**Examiner.** An electron moves in the potential $V=-Z/r$ of a fixed point charge, without relativity. We expand $G=(E-H)^{-1}$ in powers of $V$ and take its expectation value in $f$, the 1s function of Li²⁺. Each sum is divided by its own exact value, so success means reaching the dashed line. Which curve belongs to which case?

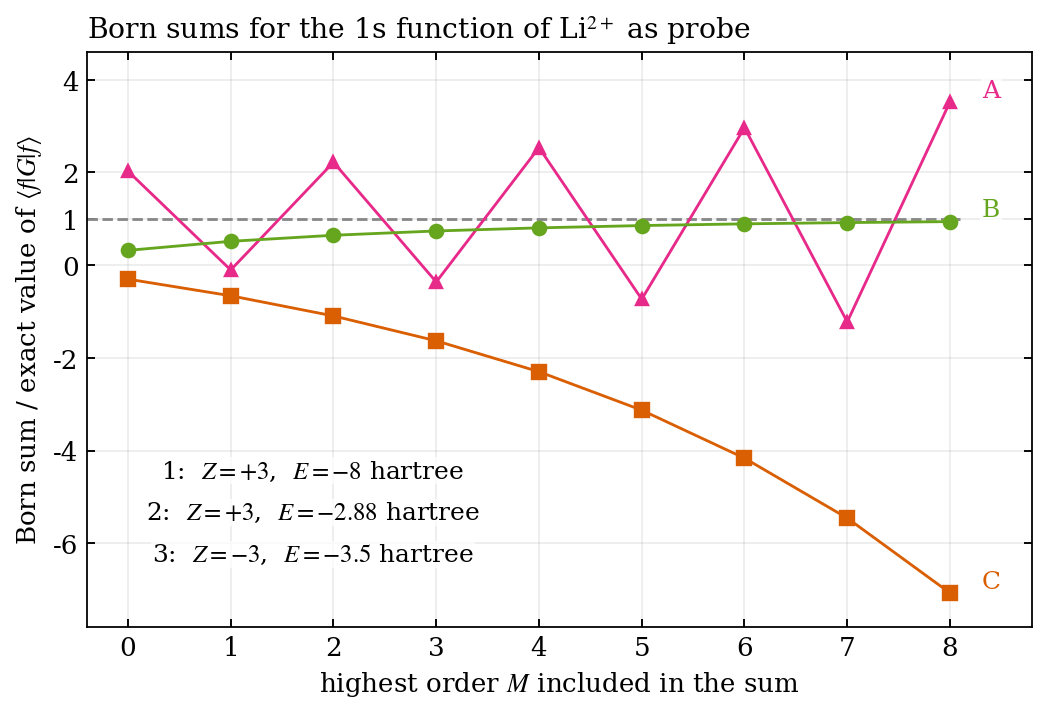

**Student.** Case 3 is repulsive. It has no bound state, so nothing can go wrong: it must be B, the one that converges.

**Examiner.** Follow B from point to point. Which way do the steps go?

**Student.** Always up. But each order brings one more factor of $Z$, and what multiplies it keeps its sign. With $Z<0$ the terms must alternate, and only A zigzags. So case 3 is A, and it diverges.

**Examiner.** And the other two?

**Student.** For $Z=+3$ the ground level is $-Z^2/2=-4.5$ hartree. Case 1 lies below it, case 2 above. The exact value is $1/(E+4.5)$, negative in case 1 and positive in case 2. With attraction every term of the sum is negative. In case 2 the ratio therefore starts below zero and can only sink: that is C. B is case 1.

**Examiner.** Back to A. What spoils a series for a potential that binds nothing?

**Student.** It is a power series in the strength $\lambda$ of the potential $\lambda V$, evaluated at $\lambda=1$. It converges only if no pole lies within that distance of zero, in any direction. For negative $\lambda$ the repulsion becomes attraction, with ground level $-(3\lambda)^2/2$. This equals $-3.5$ hartree at $\lambda=-\sqrt7/3\approx-0.88$. That is too close.

**Examiner.** Can you see that pole in the figure?

**Student.** Its distance sets the growth: late steps should multiply by $1/(-0.88)\approx-1.13$. On A the last two steps run from about 3.0 down to $-1.2$, then up to 3.5. Their sizes are 4.2 and 4.7, a ratio of about 1.12. It fits.

**Examiner.** So the sum is worthless?

**Student.** As it stands, yes. But if one pole dominates, the error also multiplies by $-1.13$ per order. Calling the limit I want $S$,

$$3.5-S=-1.13\,(-1.2-S),$$

$$S=\frac{3.5-1.13\times1.2}{2.13}\approx1.0 .$$

That is the dashed line, recovered from two points that both miss it badly.

**Examiner.** Then what does the absence of bound states guarantee?

**Student.** That $G$ is finite at every negative energy. For the series to converge, the attractive mirror image must also have its ground level above $E$.